# Width of the Frumkin hysteresis loop: the correction to random mixing

## Statement

The Frumkin isotherm relates the concentration $c$ of an additive in the bath to the fraction $\theta$ of surface sites that it covers:

$$Kc=\frac{\theta}{1-\theta}\,e^{-g\theta}. \tag{1}$$

Here $K$ is the adsorption constant, and positive $g$ means attraction between adsorbed molecules. For $g>4$ the film is bistable. On a rising sweep it jumps to high coverage at $c_{\rm ads}$, and on a falling sweep it drops to low coverage at $c_{\rm des}$. The width $\Delta=\ln(c_{\rm ads}/c_{\rm des})$ of this spinodal loop is

$$\Delta_0=gs-4\,\mathrm{artanh}\,s,\qquad s=\sqrt{1-4/g}. \tag{2}$$

Equation (1) assumes **random mixing**: at a given coverage, all arrangements of the molecules are equally probable, whatever their energy. If the attraction acts between nearest neighbours on a lattice with $z$ neighbours per site, the first correction to this assumption changes the width to

$$\Delta_1=\Delta_0-\frac{gs}{z}. \tag{3}$$

The loop narrows symmetrically about $\ln Kc=-g/2$. To the same order, the threshold of bistability rises from $4$ to $4+4/z$.

For a model of a benzotriazole film on copper with the assumed values $g$ = 8 and $z$ = 6, the width falls from 2.13 to 1.19, a reduction of 44 %. The ratio $c_{\rm ads}/c_{\rm des}$ falls from 8.43 to 3.28.

## Premises and conventions

1. The surface has $M$ equivalent sites, with $M\to\infty$. Each site has $z$ nearest neighbours, so there are $B=Mz/2$ bonds. A site holds one molecule ($n_i=1$) or none ($n_i=0$).
2. Two molecules on neighbouring sites lower the energy by $\varepsilon$. With $T$ the temperature and $k_B$ the Boltzmann constant, $u=\varepsilon/k_BT$ and $g=zu$.
3. The bath is an ideal dilute solution, and temperature and electrode potential are fixed. The free energy of binding an isolated molecule, including the displacement of solvent, is contained in the constant $K$.
4. The film is laterally uniform. It is described by one coverage $\theta$ and a free energy $f(\theta)$ per site, in units of $k_BT$, without separation into dense and dilute domains.
5. During a sweep of $c$ the coverage stays in a local minimum of the grand potential until that minimum disappears. Nucleation is excluded.

The abbreviations are $x=\ln Kc$ and $q=\theta(1-\theta)$. The grand potential per site is $\omega=f-x\theta$. Its stationary points give the isotherm $x=df/d\theta$, and a stationary point is a minimum where $dx/d\theta>0$. All five premises are kept throughout, and random mixing is the assumption that is dropped.

## Where random mixing enters

Let $W=\sum_{\langle ij\rangle}n_in_j$ count the bonds with both ends occupied. For $N=M\theta$ molecules the configurational partition function is

$$Q=\sum_{\text{arrangements}}e^{uW}=\binom{M}{N}\left\langle e^{uW}\right\rangle_0 ,$$

where $\langle\cdots\rangle_0$ averages over all arrangements with equal weight. Stirling's formula and the cumulant expansion of $\ln\langle e^{uW}\rangle_0$ turn $f=-M^{-1}\ln Q$ into

$$f=\theta\ln\theta+(1-\theta)\ln(1-\theta)-\frac1M\left(u\kappa_1+\frac{u^2}{2}\kappa_2+\cdots\right). \tag{4}$$

The cumulants are the mean $\kappa_1=\langle W\rangle_0$ and the variance $\kappa_2=\langle W^2\rangle_0-\langle W\rangle_0^2$. The limit $M\to\infty$ is taken term by term.

Random mixing is the replacement of $\langle e^{uW}\rangle_0$ by $e^{u\langle W\rangle_0}$, which cuts the series (4) after $\kappa_1$. In the equal-weight average a bond is doubly occupied with probability $\theta^2$, so $\kappa_1=B\theta^2$ and

$$f_0=\theta\ln\theta+(1-\theta)\ln(1-\theta)-\frac g2\theta^2,\qquad x_0=\frac{df_0}{d\theta}=\ln\frac{\theta}{1-\theta}-g\theta .$$

The second relation is equation (1). It contains $z$ and $u$ through their product $g$ alone.

The slope of this isotherm is $dx_0/d\theta=1/q-g$. Since $q\le 1/4$, the slope is negative over an interval of coverage when $g>4$. The interval ends at the spinodal coverages

$$\theta_\pm=\frac{1\pm s}{2},\qquad q(\theta_\pm)=\frac1g,\qquad 1-2\theta_\pm=\mp s. \tag{5}$$

The dilute branch ends at the local maximum of $x_0$ at $\theta_-$, which fixes $c_{\rm ads}$. The dense branch ends at the local minimum at $\theta_+$, which fixes $c_{\rm des}$. With $\ln[\theta_\pm/(1-\theta_\pm)]=\pm2\,\mathrm{artanh}\,s$,

$$x_0(\theta_\pm)=-\frac g2\pm\left(2\,\mathrm{artanh}\,s-\frac{gs}{2}\right),$$

and the difference $x_0(\theta_-)-x_0(\theta_+)$ is equation (2).

## The first correction

### Variance of the number of pairs

The first term omitted by random mixing is the one with $\kappa_2$. Write $n_i=\theta+\delta_i$. At fixed $N$ the deviations obey $\sum_i\delta_i=0$, and $\langle\delta_i^2\rangle_0=q$. Every site belongs to $z$ bonds, so the part of $W$ that is linear in the deviations is $z\theta\sum_i\delta_i$ and vanishes:

$$W=B\theta^2+Y,\qquad Y=\sum_{\langle ij\rangle}\delta_i\delta_j .$$

An equal-weight average over distinct sites does not depend on which sites are chosen. Multiplying $\sum_l\delta_l=0$ in turn by $\delta_i$, by $\delta_i^2\delta_j$ and by $\delta_i\delta_j\delta_k$, and averaging, gives for distinct $i,j,k,l$

$$\langle\delta_i\delta_j\rangle_0=-\frac{q}{M-1},\qquad \langle\delta_i^2\delta_j\delta_k\rangle_0=-\frac{\langle\delta_i^3\delta_j\rangle_0+\langle\delta_i^2\delta_j^2\rangle_0}{M-2},$$

$$\langle\delta_i\delta_j\delta_k\delta_l\rangle_0=-\frac{3\langle\delta_i^2\delta_j\delta_k\rangle_0}{M-3}.$$

The first two averages are of order $1/M$ and the third is of order $1/M^2$. Hence $\langle Y\rangle_0$ stays finite as $M\to\infty$. The mean square $\langle Y^2\rangle_0$ is a sum over pairs of bonds, which are of three kinds:

- A bond paired with itself gives $\langle\delta_i^2\delta_j^2\rangle_0\to q^2$, and there are $B$ such terms.
- Two bonds that share one site give a term of order $1/M$. The number of these pairs is of order $M$, so their sum stays finite.
- Two bonds without a common site give a term of order $1/M^2$. The number of these pairs is of order $M^2$, so their sum also stays finite.

After division by $M$ the first kind remains, and $\kappa_2/M\to zq^2/2$. Equation (4) then gives the correction to the free energy,

$$f_1=-\frac{zu^2}{4}q^2=-\frac{g^2}{4z}\,\theta^2(1-\theta)^2. \tag{6}$$

At fixed $g$ this term is proportional to $1/z$. In what follows, "first order" means that the series (4) is cut after $\kappa_2$ and that results are taken linear in $f_1$.

The same variance gives the departure from random mixing. The thermal mean of $W$ is $\partial\ln Q/\partial u=\kappa_1+u\kappa_2$ at this order. Let $p_{11}$ be the probability that both ends of a bond are occupied, and $p=\theta-p_{11}$ the probability that a specified end is occupied and the other empty. Then

$$p_{11}=\theta^2+uq^2,\qquad p=q\,(1-uq).$$

Attraction thus replaces mixed bonds by doubly occupied and doubly empty ones. At the spinodal coverages $uq=u/g=1/z$, so the fractional loss of mixed bonds there is $1/z$, independent of $g$.

### Isotherm and loop width

Differentiating (6) gives the corrected isotherm $x=x_0+x_1$, with

$$x_1=-\frac{g^2}{2z}\,q\,(1-2\theta),\qquad \frac{dx}{d\theta}=\frac1q-g-\frac{g^2}{2z}\,(1-6q). \tag{7}$$

The correction moves the extrema of $x$ along the coverage axis and also changes their heights. To separate the two effects, consider $x_0+\lambda x_1$, with an extremum at $\theta_*(\lambda)$. The position varies smoothly with $\lambda$ near zero, because the curvature $d^2x_0/d\theta^2=\pm g^2s$ at $\theta_\pm$ is nonzero for $g>4$. The height changes at the rate

$$\frac{d}{d\lambda}\left[x_0(\theta_*)+\lambda x_1(\theta_*)\right]=x_1(\theta_*)+\left.\frac{\partial(x_0+\lambda x_1)}{\partial\theta}\right|_{\theta_*}\frac{d\theta_*}{d\lambda}=x_1(\theta_*),$$

since the slope vanishes at an extremum. To first order, each jump concentration therefore shifts by $x_1$ evaluated at the uncorrected spinodal coverage. Inserting (5) in (7) gives

$$x_1(\theta_-)=-\frac{gs}{2z},\qquad x_1(\theta_+)=+\frac{gs}{2z}.$$

The adsorption jump moves to a lower concentration and the desorption jump to a higher one. The width changes by $x_1(\theta_-)-x_1(\theta_+)=-gs/z$, which proves equation (3).

### Consequences

**Centre of the loop.** Both $f_0+g\theta/2$ and $f_1$ are unchanged under $\theta\to1-\theta$. At $x=-g/2$ the dilute and dense minima of $\omega$ therefore have equal depth, with or without the correction. The same symmetry gives $x(\theta)+x(1-\theta)=-g$, so that

$$Kc_{\rm ads}=e^{-g/2+\Delta/2},\qquad Kc_{\rm des}=e^{-g/2-\Delta/2}. \tag{8}$$

**Threshold.** The loop first opens at $\theta=1/2$, where the slope in (7) is $4-g+g^2/(4z)$. Setting this to zero, with $g=4$ in the correction term, gives the threshold $g_c=4+4/z$.

**Apparent interaction parameter.** The argument used for the heights of the extrema also applies to a change of $g$. Since $\partial x_0/\partial g=-\theta$, it gives $d\Delta_0/dg=\theta_+-\theta_-=s$. To first order, equation (3) is therefore the Frumkin width evaluated at

$$g_{\rm app}=g\left(1-\frac1z\right)=(z-1)\,u. \tag{9}$$

Inverting equation (2) for a given width returns $g_{\rm app}$, which underestimates $zu$ by the fraction $1/z$.

**Relative size.** The fractional narrowing is $r=gs/(z\Delta_0)$. It exceeds $1/z$, because $\Delta_0<gs$. Near the threshold, $g=4/(1-s^2)$ gives $\Delta_0\simeq 8s^3/3$ and $r\simeq 3/(2zs^2)$. A small relative correction there requires $zs^2\gg1$.

## Comparison with the pair closure

Terms beyond first order can be evaluated in closed form under one further premise, the pair (quasi-chemical) closure. It takes the probability of an arrangement to be the product of the bond probabilities divided by the product of the site probabilities, each raised to the power $z-1$. This factorisation holds on a lattice without closed loops of bonds, so correlations carried around such loops are omitted. With $p_{11}=\theta-p$ and $p_{00}=1-\theta-p$, the free energy is

$$f_P=(1-z)\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right]+\frac z2\left[p_{11}\ln p_{11}+p_{00}\ln p_{00}+2p\ln p-u\,p_{11}\right].$$

Minimising with respect to $p$ gives $p_{11}p_{00}=e^up^2$, whose positive root is

$$p=\frac{2q}{1+b},\qquad b=\sqrt{1+4q\,(e^u-1)} .$$

At this minimum the isotherm is the derivative of $f_P$ with respect to $\theta$ at fixed $p$. Put $m=2\theta-1$, so that $4q=1-m^2$ and $p_{11}/p_{00}=\theta(b+m)/[(1-\theta)(b-m)]$. Then

$$x_P=-\frac g2+(2-z)\,\mathrm{artanh}\,m+z\,\mathrm{artanh}\frac mb,\qquad \frac{dx_P}{d\theta}=\frac{2-z+z/b}{2q}. \tag{10}$$

Inserting the expansion $1/b=1-2qu-q(1-6q)u^2+\cdots$ reproduces the slope in (7). Both isotherms pass through $x=-g/2$ at $\theta=1/2$, so the pair closure contains the first correction (6).

For $z>2$ the slope in (10) vanishes at $b=z/(z-2)$, that is, at $m=\pm\sigma$ with

$$\sigma^2=1-\frac{4(z-1)}{(z-2)^2\,(e^{g/z}-1)} .$$

The width of the loop, and the threshold at which $\sigma=0$, are

$$\Delta_P=2(z-2)\,\mathrm{artanh}\,\sigma-2z\,\mathrm{artanh}\frac{(z-2)\sigma}{z},\qquad g_{c,P}=2z\ln\frac{z}{z-2}. \tag{11}$$

The difference $\Delta_P-\Delta_1$ is the sum of the terms beyond first order within this closure.

## Size for a model benzotriazole film on copper

The film is represented by one benzotriazole molecule per adsorption site, with the assumed attraction $g$ = 8. Two lattices of sites are assumed: a triangular one with $z$ = 6 and a square one with $z$ = 4. The results are those of this model.

Equation (5) gives $s$ = 0.707 and spinodal coverages of 0.146 and 0.854. The centre of the loop lies at $Kc$ = 0.0183 in every case. Equations (2), (3), (8) and (11) give the following values.

| Quantity | Random mixing | Triangular, $z$ = 6 | Square, $z$ = 4 |
|---|---|---|---|
| Pair attraction $u=g/z$ | – | 1.33 | 2 |
| Narrowing $gs/z$ | 0 | 0.943 | 1.41 |
| Fractional narrowing $r$ (%) | 0 | 44 | 66 |
| Width, $\Delta_0$ or $\Delta_1$ | 2.13 | 1.19 | 0.717 |
| $Kc_{\rm ads}$ | 0.0532 | 0.0332 | 0.0262 |
| $Kc_{\rm des}$ | 0.00631 | 0.0101 | 0.0128 |
| $c_{\rm ads}/c_{\rm des}$ | 8.43 | 3.28 | 2.05 |
| Threshold $g_c$ | 4 | 4.67 | 5 |
| Pair-closure width $\Delta_P$ | – | 1.14 | 0.647 |
| Pair-closure threshold $g_{c,P}$ | – | 4.87 | 5.55 |

The assumed $g$ lies above all the thresholds in the table, so the uniform film remains bistable on both lattices. The first correction removes more than two fifths of the Frumkin width on the triangular lattice and more than three fifths on the square lattice.

The higher terms of the pair closure narrow the loop by a further 0.046 on the triangular lattice and 0.070 on the square lattice. Each amount is less than a tenth of the corresponding first correction, although $u$ exceeds one on both lattices.

The first-order width $\Delta_1$ stays just above the pair-closure width $\Delta_P$ even where both have fallen far below the Frumkin value $\Delta_0$ = 2.13. The figure shows the three widths at fixed $g$ = 8, with $z$ treated as a continuous variable and the two lattices marked. As $z$ grows, the same total attraction is shared among more and weaker bonds, and the gap to random mixing closes roughly as $1/z$.

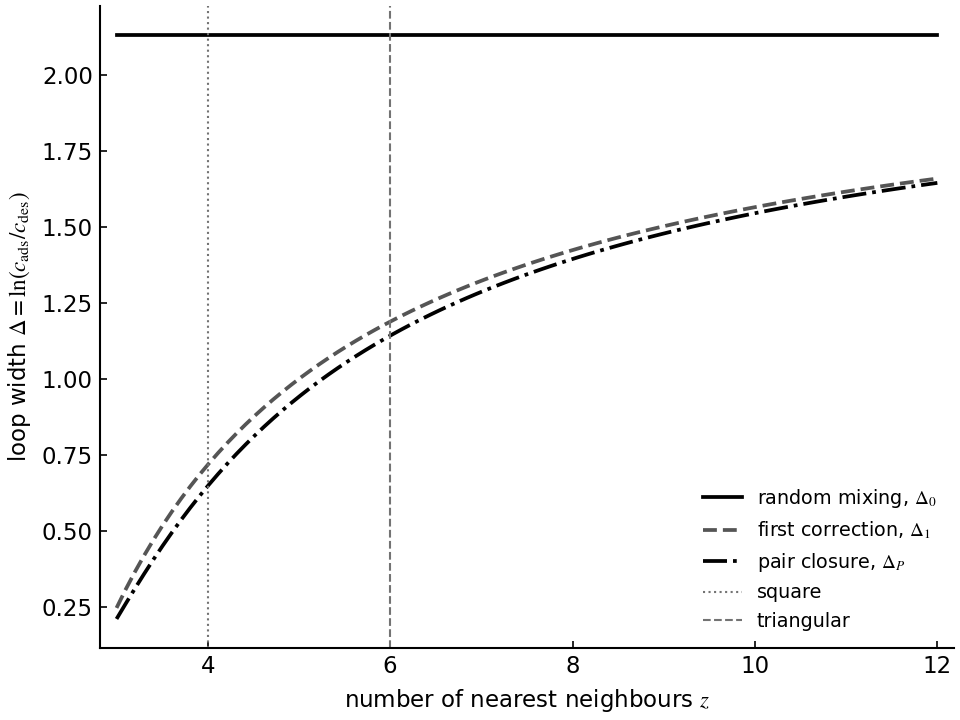

On the triangular lattice, equation (9) gives $g_{\rm app}$ = 6.67, and inverting equation (2) at the pair-closure width gives 6.52. Both lie below the value $g$ = 8 that defines the model. At first order and in the pair closure, equations (3) and (11), the spinodal width depends on $z$ and $u$ separately.